# Two fractional Klein–Kramers equations and their displacements

## Conventions

I follow a particle of mass $m$ in one dimension, with position $x$ and velocity $v$, in a static force $F(x)$ and a bath at temperature $T$. I write $\theta=k_BT/m$ and call the friction rate $\eta$. The ordinary Klein–Kramers equation for the phase-space density $W(x,v,t)$ is $\partial_tW=\mathcal LW$. Its operator $\mathcal L=\mathcal L_0+\eta\,\mathcal C$ has a streaming part and a collision part,

$$\mathcal L_0W=-v\,\partial_xW-\frac{F}{m}\,\partial_vW,\qquad \mathcal CW=\partial_v(vW)+\theta\,\partial_v^2W. \tag{1}$$

A subscript 1 marks quantities that belong to this ordinary equation, and $W_0$ is the initial density. When I take moments, I assume that $W$ is normalised and decays fast enough for boundary terms to vanish.

The Laplace transform is $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$. For $0<\alpha<1$ I use the Riemann–Liouville derivative

$$D_t^{1-\alpha}f(t)=\frac{1}{\Gamma(\alpha)}\frac{d}{dt}\int_0^t(t-t')^{\alpha-1}f(t')\,dt'.$$

If $f$ is bounded near $t=0$, the integral vanishes there, and the transform of $D_t^{1-\alpha}f$ is $s^{1-\alpha}\tilde f(s)$.

## Problem 1. The relaxation functions

The Mittag-Leffler functions are defined by

$$E_{\alpha,\beta}(z)=\sum_{n=0}^\infty\frac{z^n}{\Gamma(\alpha n+\beta)},\qquad E_\alpha=E_{\alpha,1}.$$

For $\beta>0$ and $\lambda>0$, find the transform of $t^{\beta-1}E_{\alpha,\beta}(-\lambda t^\alpha)$, the behaviour of $E_{\alpha,\beta}(-z)$ at small and large $z$, and a closed form for $E_{1/2}$.

**Solution.** The power $t^{\alpha n+\beta-1}/\Gamma(\alpha n+\beta)$ transforms into $s^{-\alpha n-\beta}$. Term by term I obtain a geometric series in $-\lambda s^{-\alpha}$, which converges for $s^\alpha>\lambda$. Summing it and continuing analytically to $\operatorname{Re}s>0$ gives

$$t^{\beta-1}E_{\alpha,\beta}(-\lambda t^\alpha)\;\longleftrightarrow\;\frac{s^{\alpha-\beta}}{s^\alpha+\lambda}. \tag{2}$$

At small $z$ the series starts with $1/\Gamma(\beta)$. At large positive $z$ I use the known asymptotic expansion for $0<\alpha<1$, whose terms are those found by expanding (2) in powers of $s^\alpha/\lambda$ and inverting each power:

$$E_{\alpha,\beta}(-z)\sim\frac{1}{z\,\Gamma(\beta-\alpha)}-\frac{1}{z^2\,\Gamma(\beta-2\alpha)}+\frac{1}{z^3\,\Gamma(\beta-3\alpha)}-\dots \tag{3}$$

For $\alpha=1/2$ and $\beta=1$, the even terms of the defining series sum to $e^{z^2}$ and the odd terms to $-e^{z^2}\operatorname{erf}z$. Hence

$$E_{1/2}(-z)=e^{z^2}\operatorname{erfc}z. \tag{4}$$

## Problem 2. From trapping to the first equation

A mobile particle obeys the ordinary equation and is captured at a rate $\nu$ that is independent of $x$ and $v$. During a trapping event both $x$ and $v$ are frozen, and on release the motion resumes from these values. The durations of the events are independent, and each exceeds $t$ with probability $\Psi(t)=E_\alpha[-(t/\tau)^\alpha]$. The particle is mobile at $t=0$. Find the equation for the total density at long times.

**Solution.** By Pollard's theorem $E_\alpha(-z)$ is completely monotone for $0<\alpha<1$, so $\Psi$ is an admissible survival probability. By (3) it falls as $(\tau/t)^\alpha/\Gamma(1-\alpha)$, so the mean duration of an event is infinite. By (2) the density of durations, $\psi=-d\Psi/dt$, has the transform

$$\tilde\psi=1-s\tilde\Psi=\frac{1}{1+(s\tau)^\alpha}.$$

I split $W=M+N$ into a mobile and a trapped part. The mobile part loses particles by capture and regains those captured earlier, while the trapped part collects those not yet released:

$$\partial_tM=\mathcal LM-\nu M+\nu\int_0^t\psi(t-t')M(t')\,dt',$$

$$N=\nu\int_0^t\Psi(t-t')M(t')\,dt'.$$

With the abbreviation $\Phi(s)=s+\nu[1-\tilde\psi(s)]$, the first equation transforms into $(\Phi-\mathcal L)\tilde M=W_0$. The second gives $\tilde W=\tilde M+\tilde N=(\Phi/s)\tilde M$. Together they yield

$$\tilde W=\frac{\Phi}{s}\,(\Phi-\mathcal L)^{-1}W_0,\qquad\text{or}\qquad s\tilde W-W_0=\frac{s}{\Phi}\,\mathcal L\tilde W. \tag{5}$$

I define a coefficient $g$ and the trapping time scale $\tau_*$ by

$$g=\frac{1}{\nu\tau^\alpha}=\tau_*^{\,1-\alpha},\qquad \tau_*=\tau\,(\nu\tau)^{-1/(1-\alpha)},$$

so that $\tau_*=\tau$ when $\nu\tau=1$. In these terms

$$\Phi(s)=\frac{s^\alpha}{g}\left[\frac{1}{1+(s\tau)^\alpha}+(s\tau_*)^{1-\alpha}\right]. \tag{6}$$

The bracket tends to 1 when $s\tau\ll1$ and $s\tau_*\ll1$, which corresponds to $t\gg\tau,\tau_*$. In that limit $s/\Phi=g\,s^{1-\alpha}$, and (5) is the transform of

$$\boxed{\;\partial_tW=g\,D_t^{1-\alpha}\,(\mathcal L_0+\eta\,\mathcal C)\,W\;} \tag{A}$$

The fractional derivative acts on the whole Kramers operator, because a trap halts streaming and collisions together.

## Problem 3. The displacement under equation (A)

Take $F=0$, and start the particle at $x=0$ with a Maxwell distribution of velocities. Find the mean-square displacement.

**Solution.** I write $X=\langle x^2\rangle$, $Y=\langle xv\rangle$ and $V=\langle v^2\rangle$, with initial values $0$, $0$ and $\theta$. I multiply the operators (1) by each monomial and integrate by parts over $x$ and $v$. The results are:

| Monomial | from $\mathcal L_0W$ | from $\mathcal CW$ |
|---|---|---|
| $x$ | $\langle v\rangle$ | $0$ |
| $v$ | $0$ | $-\langle v\rangle$ |
| $x^2$ | $2Y$ | $0$ |
| $xv$ | $V$ | $-Y$ |
| $v^2$ | $0$ | $2(\theta-V)$ |

The fractional derivative acts on time and commutes with these integrations. With $\lambda=g\eta$, which has the dimension of time to the power $-\alpha$, equation (A) gives

$$\dot X=2g\,D_t^{1-\alpha}Y,\qquad \dot Y=g\,D_t^{1-\alpha}(V-\eta Y),\qquad \dot V=2\lambda\,D_t^{1-\alpha}(\theta-V).$$

The last equation and its initial value are satisfied by $V=\theta$. The middle one then transforms into $s\tilde Y=g\,s^{1-\alpha}(\theta/s-\eta\tilde Y)$, and the first into $s\tilde X=2g\,s^{1-\alpha}\tilde Y$. Solving them, I find

$$\tilde Y=\frac{g\theta}{s\,(s^\alpha+\lambda)},\qquad \tilde X=\frac{2\theta g^2\,s^{-1-\alpha}}{s^\alpha+\lambda}.$$

The second expression has the form (2) with $\beta=1+2\alpha$, so

$$\boxed{\;X_A(t)=2\,\frac{k_BT}{m}\,g^2\,t^{2\alpha}\,E_{\alpha,1+2\alpha}(-\lambda t^\alpha)\;} \tag{7}$$

For $\lambda t^\alpha\ll1$ this is $2\theta g^2t^{2\alpha}/\Gamma(1+2\alpha)$. For $\lambda t^\alpha\gg1$ the leading term of (3) gives

$$X_A\simeq\frac{2k_BT}{m\eta}\,\frac{g\,t^\alpha}{\Gamma(1+\alpha)}. \tag{8}$$

The exponent $\alpha$ is below 1, so the motion is subdiffusive. If I measure times, rates and velocities with $\tau_*$ as the unit of time, then $g=1$ and $\lambda=\eta$, and (7) reads $X_A=2(k_BT/m)\,t^{2\alpha}E_{\alpha,1+2\alpha}(-\eta t^\alpha)$.

## Problem 4. The second equation and its displacement

Keep the collision term of (A), but let the streaming term act without memory:

$$\boxed{\;\partial_tW=\mathcal L_0W+\lambda\,D_t^{1-\alpha}\,\mathcal CW\;} \tag{B}$$

Take (B) as a postulated evolution equation, and find its second moment for the conditions of Problem 3.

**Solution.** I use the same table, now attaching the fractional derivative to the collision column alone:

$$\dot X=2Y,\qquad \dot Y=V-\lambda\,D_t^{1-\alpha}Y,\qquad \dot V=2\lambda\,D_t^{1-\alpha}(\theta-V).$$

Again $V=\theta$. The other two equations become $s\tilde Y=\theta/s-\lambda s^{1-\alpha}\tilde Y$ and $s\tilde X=2\tilde Y$, whence

$$\tilde Y=\frac{\theta\,s^{\alpha-2}}{s^\alpha+\lambda},\qquad \tilde X=\frac{2\theta\,s^{\alpha-3}}{s^\alpha+\lambda}.$$

This time (2) applies with $\beta=3$:

$$\boxed{\;X_B(t)=2\,\frac{k_BT}{m}\,t^2\,E_{\alpha,3}(-\lambda t^\alpha)\;} \tag{9}$$

For $\lambda t^\alpha\ll1$ the motion is ballistic, $X_B\simeq\theta t^2$. For $\lambda t^\alpha\gg1$,

$$X_B\simeq\frac{2k_BT}{m\lambda}\,\frac{t^{2-\alpha}}{\Gamma(3-\alpha)}. \tag{10}$$

The exponent $2-\alpha$ lies between 1 and 2, so the motion is superdiffusive. With $\tau_*$ as the unit of time, $\lambda$ is again replaced by $\eta$.

Setting $\alpha=1$ and $g=1$ turns both (A) and (B) into the ordinary equation. Since $E_{1,3}(-z)=(z-1+e^{-z})/z^2$, both (7) and (9) then reduce to

$$X_1(t)=\frac{2\theta}{\eta^2}\left(\eta t-1+e^{-\eta t}\right), \tag{11}$$

which grows as $2\theta t/\eta$ for $\eta t\gg1$.

## Problem 5. Which equation describes immobilisation?

For $F=0$, start the particle at $x=0$ with velocity $v_0$ and compare the mean velocity and mean position under (A) and (B). Then decide whether (B) can describe the traps of Problem 2.

**Solution.** The two equations share their collision term, so both give $d\langle v\rangle/dt=-\lambda D_t^{1-\alpha}\langle v\rangle$. The transform of $\langle v\rangle$ is $v_0s^{\alpha-1}/(s^\alpha+\lambda)$, and therefore

$$\langle v\rangle=v_0\,E_\alpha(-\lambda t^\alpha).$$

The relaxation of the mean velocity thus does not distinguish the two equations. The mean position does. Under (B) I have $d\langle x\rangle/dt=\langle v\rangle$, so the slow tail of the velocity is integrated in full:

$$\langle x\rangle_B=v_0\,t\,E_{\alpha,2}(-\lambda t^\alpha)\simeq\frac{v_0\,t^{1-\alpha}}{\lambda\,\Gamma(2-\alpha)}.$$

Under (A) I have instead $d\langle x\rangle/dt=g\,D_t^{1-\alpha}\langle v\rangle$, and the mean position approaches a finite stopping distance:

$$\langle x\rangle_A=v_0\,g\,t^\alpha E_{\alpha,1+\alpha}(-\lambda t^\alpha)\;\longrightarrow\;\frac{v_0}{\eta}.$$

Problem 2 explains the difference. In the limit that leads to (A), $\tilde M=g\,s^{1-\alpha}\tilde W$, so $g\,D_t^{1-\alpha}W$ is the mobile density. Its integral over phase space, the mobile fraction, is $(\tau_*/t)^{1-\alpha}/\Gamma(\alpha)$ and decays to zero. A trapped particle contributes its stored velocity to $\langle v\rangle$ but contributes nothing to the current.

For the last question I return to the Maxwellian start. A particle subject to trapping follows an ordinary trajectory for its accumulated mobile time $u\le t$, and $u$ is independent of that trajectory. Its mean-square displacement is therefore the average of $X_1(u)$ over $u$. Because $X_1$ is an increasing function, this average cannot exceed $X_1(t)$. At long times, (8), (10) and (11) give

$$\frac{X_A}{X_1}\simeq\frac{(\tau_*/t)^{1-\alpha}}{\Gamma(1+\alpha)},\qquad \frac{X_B}{X_1}\simeq\frac{(t/\tau_*)^{1-\alpha}}{\Gamma(3-\alpha)}. \tag{12}$$

The first ratio respects the bound, while the second grows without limit. Equation (B) cannot describe these traps, and I use (A) for an immobilised particle.

Compared with the ordinary displacement $X_1$ of (11), which grows as $t$ at long times, $X_A$ of (7) falls behind as $t^{1/2}$ and $X_B$ of (9) runs ahead as $t^{3/2}$, as the figure shows for $\alpha=1/2$ and $\eta\tau_*=1$. The curve for (B) starts on the same ballistic line as $X_1$ but breaks the bound after a few $\tau_*$. The curve for (A) lies above $X_1$ only at times of order $\tau_*$ and shorter, outside the range in which I derived that equation.

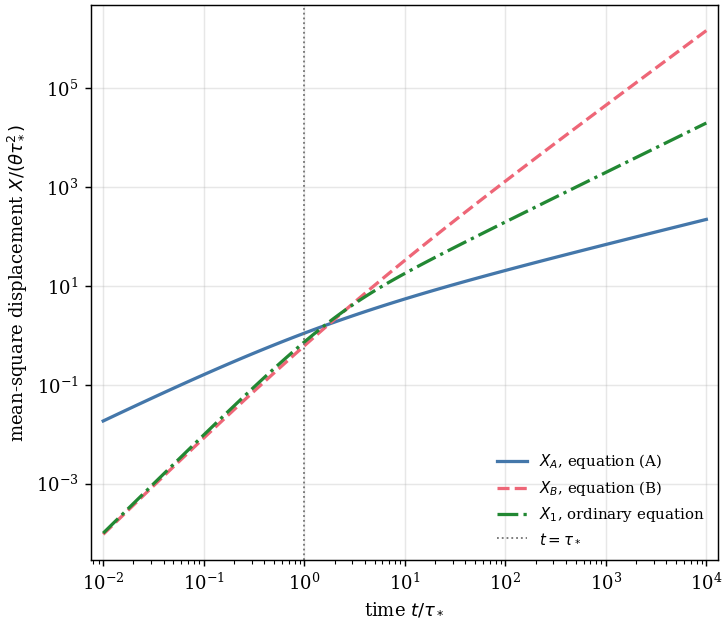

## Problem 6. Barrier escape and hopping

Suppose that without traps the probability of remaining in a potential well is $S_1(t)=e^{-kt}$. Suppose also that in a periodic potential of period $\ell$ each escape is an independent jump by $\pm\ell$, with equal probabilities. Find the survival probability and the mean-square displacement with traps.

**Solution.** The ordinary solution is $\tilde W_1(s)=(s-\mathcal L)^{-1}W_0$. Comparison with (5) shows that

$$\tilde W(s)=\frac{\Phi(s)}{s}\,\tilde W_1\big(\Phi(s)\big). \tag{13}$$

The derivation of (5) allows any static force, and absorbing boundaries can be included in $\mathcal L$. Multiplying (13) by a time-independent function of $x$ and $v$ and integrating over phase space gives the same relation for the survival probability and for the mean-square displacement. For the survival probability I insert $\tilde S_1=1/(s+k)$ and obtain

$$\tilde S(s)=\frac{\Phi}{s\,(\Phi+k)}. \tag{14}$$

In the limit $\Phi=s^\alpha/g$ this becomes $s^{\alpha-1}/(s^\alpha+gk)$, so equation (A) gives

$$\boxed{\;S_A(t)=E_\alpha(-gk\,t^\alpha)=E_\alpha\big[-(t/t_k)^\alpha\big]\;} \tag{15}$$

Here $t_k=(gk)^{-1/\alpha}=\tau_*(k\tau_*)^{-1/\alpha}$. With $\tau_*$ as the unit of time, the survival probability is $E_\alpha(-kt^\alpha)$. For $t\gg t_k$ it falls as $(t_k/t)^\alpha/\Gamma(1-\alpha)$. The particle escapes with probability 1, but its mean escape time $\int_0^\infty S_A\,dt$ diverges.

Without traps, the independent jumps give a mean-square displacement $\ell^2kt$, whose transform is $\ell^2k/s^2$. Relation (13) turns this into $\ell^2k/(s\Phi)$, and in the limit of equation (A)

$$X_{\rm hop}(t)=\frac{\ell^2\,gk\,t^\alpha}{\Gamma(1+\alpha)}=\frac{\ell^2\,(t/t_k)^\alpha}{\Gamma(1+\alpha)}. \tag{16}$$

This is (8) with the free diffusion coefficient $k_BT/(m\eta)$ replaced by the hopping coefficient $k\ell^2/2$. Multiplying (16) by the tail of (15) and using the reflection formula of the gamma function, I find

$$\lim_{t\to\infty}\frac{S_A\,X_{\rm hop}}{\ell^2}=\frac{\sin\pi\alpha}{\pi\alpha}, \tag{17}$$

which is independent of $k$, $\nu$ and $\tau$.

## Problem 7. Survival without the long-time limit

For $\alpha=1/2$, invert (14) with the full function (6), and identify the parameters that control the passage to (15).

**Solution.** I set $\sigma=st_k$, $\epsilon=k/\nu$ and $\epsilon'=k\tau_*$. For $\alpha=1/2$ the definitions give $\tau=\epsilon^2t_k$ and $kt_k=1/\epsilon'$, so

$$\frac{\Phi}{k}=\epsilon'\sigma+\frac{\sqrt\sigma}{1+\epsilon\sqrt\sigma}.$$

The imaginary part of this expression has the sign of $\operatorname{Im}\sigma$, and the expression is positive for positive $\sigma$. Hence $\Phi+k$ has no zero in the plane cut along the negative real axis. Near the origin $\tilde S$ grows as $s^{-1/2}$, so a small circle around that point contributes nothing. I can therefore fold the inversion contour onto the cut:

$$S(t)=-\frac1\pi\int_0^\infty e^{-rt}\operatorname{Im}\tilde S(-r+i0)\,dr.$$

On the upper side of the cut I put $r=w^2/t_k$, so that $\sqrt\sigma=iw$. Then $1+\Phi/k=P+iQ$, with

$$P=1-\epsilon'w^2+\frac{\epsilon w^2}{1+\epsilon^2w^2},\qquad Q=\frac{w}{1+\epsilon^2w^2}.$$

Writing (14) as $\tilde S=1/s-1/[s(1+\Phi/k)]$ gives $\operatorname{Im}\tilde S=-Q/[r(P^2+Q^2)]$. With $dr/r=2\,dw/w$ I arrive at

$$S(t)=\frac2\pi\int_0^\infty\frac{Q\;e^{-w^2t/t_k}}{w\,(P^2+Q^2)}\,dw. \tag{18}$$

When $\epsilon$ and $\epsilon'$ tend to zero at fixed $t/t_k$, the integrand becomes $e^{-w^2t/t_k}/(1+w^2)$. The result is then $e^{t/t_k}\operatorname{erfc}\sqrt{t/t_k}$, which is (15) by (4). The fractional survival law thus holds at times of order $t_k$ if there are many captures per escape, $k\ll\nu$, and if $k\tau_*\ll1$.

## Problem 8. An adatom on a defective metal surface

An adatom moves along one direction on a model surface of a metal line at $T$ = 300 K. I represent the defects by the traps of Problem 2. All parameters of the model are assumed, so the results belong to the model:

- The mass is 60 amu and the friction rate is $\eta$ = 5 ps⁻¹.
- The capture rate is $\nu$ = 10 ns⁻¹, and the trap durations have $\tau$ = 1 ns and $\alpha$ = 0.5.
- The surface potential is $U(x)=\tfrac12E_b[1-\cos(2\pi x/\ell)]$, with $\ell$ = 0.25 nm and $E_b$ = 0.25 eV.

(a) With the corrugation switched off, compare the displacements at $t$ = 1 μs. (b) With the corrugation present, find the survival in one well and the spreading along the surface.

**Solution of (a).** The trapping time scale is $\tau_*$ = 10 ps. The two regimes of (7) meet at $\lambda^{-1/\alpha}=\tau_*(\eta\tau_*)^{-1/\alpha}$, which is 0.0040 ps. This is shorter than $\tau_*$, so for this adatom the $t^{2\alpha}$ regime lies outside the range $t\gg\tau,\tau_*$ in which I derived (A).

The requested time lies inside that range, and there $\lambda t^\alpha$ = 1.58 × 10⁴. I therefore use the long-time forms of (8), (10) and (11). The root-mean-square displacement is 129 nm without traps and 7.70 nm under (A). Equation (B) with the same $\lambda$ gives 1.99 μm, which exceeds the value without traps and so violates the bound of Problem 5.

**Solution of (b).** The curvature of $U$ has the same magnitude at the minima and the maxima, so a single frequency describes both:

$$\omega=\frac{2\pi}{\ell}\sqrt{\frac{E_b}{2m}}.$$

Its value is 11.3 ps⁻¹. I use Kramers' rate for moderate to strong friction. It requires $E_b\gg k_BT$ and $\delta\gg k_BT$, where $\delta$ is the friction loss evaluated along the frictionless path from one barrier top to the next:

$$\delta=\eta\int_{-\ell/2}^{\ell/2}\sqrt{2m\,[E_b-U(x)]}\;dx=\frac{4\eta E_b}{\omega}.$$

Here $E_b/k_BT$ = 9.67 and $\delta/k_BT$ = 17.2. I take both conditions as met and adopt the premises of Problem 6, with the adatom initially thermalised in one well and an escape counted when it settles in a neighbouring one. The well has two exits, so the total rate is

$$k=2\cdot\frac{\omega}{2\pi}\left(\sqrt{1+\frac{\eta^2}{4\omega^2}}-\frac{\eta}{2\omega}\right)e^{-E_b/k_BT}.$$

This gives $k$ = 0.182 ns⁻¹ and $t_k$ = 3.03 μs. The parameters of Problem 7 are $\epsilon$ = 0.0182 and $\epsilon'$ = 0.00182. I evaluate the fractional survival law (15) by means of (4), the survival in the full trapping model from (18), and the displacement from (16):

| $t$ (μs) | $S_A$ from (15) | $S$ from (18) | $\sqrt{X_{\rm hop}}$ (nm) | $\ell\sqrt{kt}$, no traps (nm) |
|---|---|---|---|---|
| 1 | 0.579 | 0.574 | 0.201 | 3.37 |
| 10 | 0.276 | 0.276 | 0.358 | 10.7 |
| 100 | 0.0968 | 0.0967 | 0.637 | 33.7 |
| 1000 | 0.0310 | 0.0310 | 1.13 | 107 |

At all four times the two survival columns agree within 2 percent. In the last row $S_AX_{\rm hop}/\ell^2$ = 0.636, to be compared with the limit $2/\pi$ = 0.637 from (17).

The median escape time follows from $e^{z^2}\operatorname{erfc}z=1/2$, whose root is $z$ = 0.769. Under (A), half of the adatoms have left their first well after $z^2t_k$ = 1.79 μs, against $(\ln2)/k$ = 3.82 ns without traps. At long times the fraction that has not yet left decays as $\sqrt{t_k/(\pi t)}$, so the mean escape time is infinite. The root-mean-square displacement grows as $t^{1/4}$, and the model adatom needs 16 times as long to spread twice as far.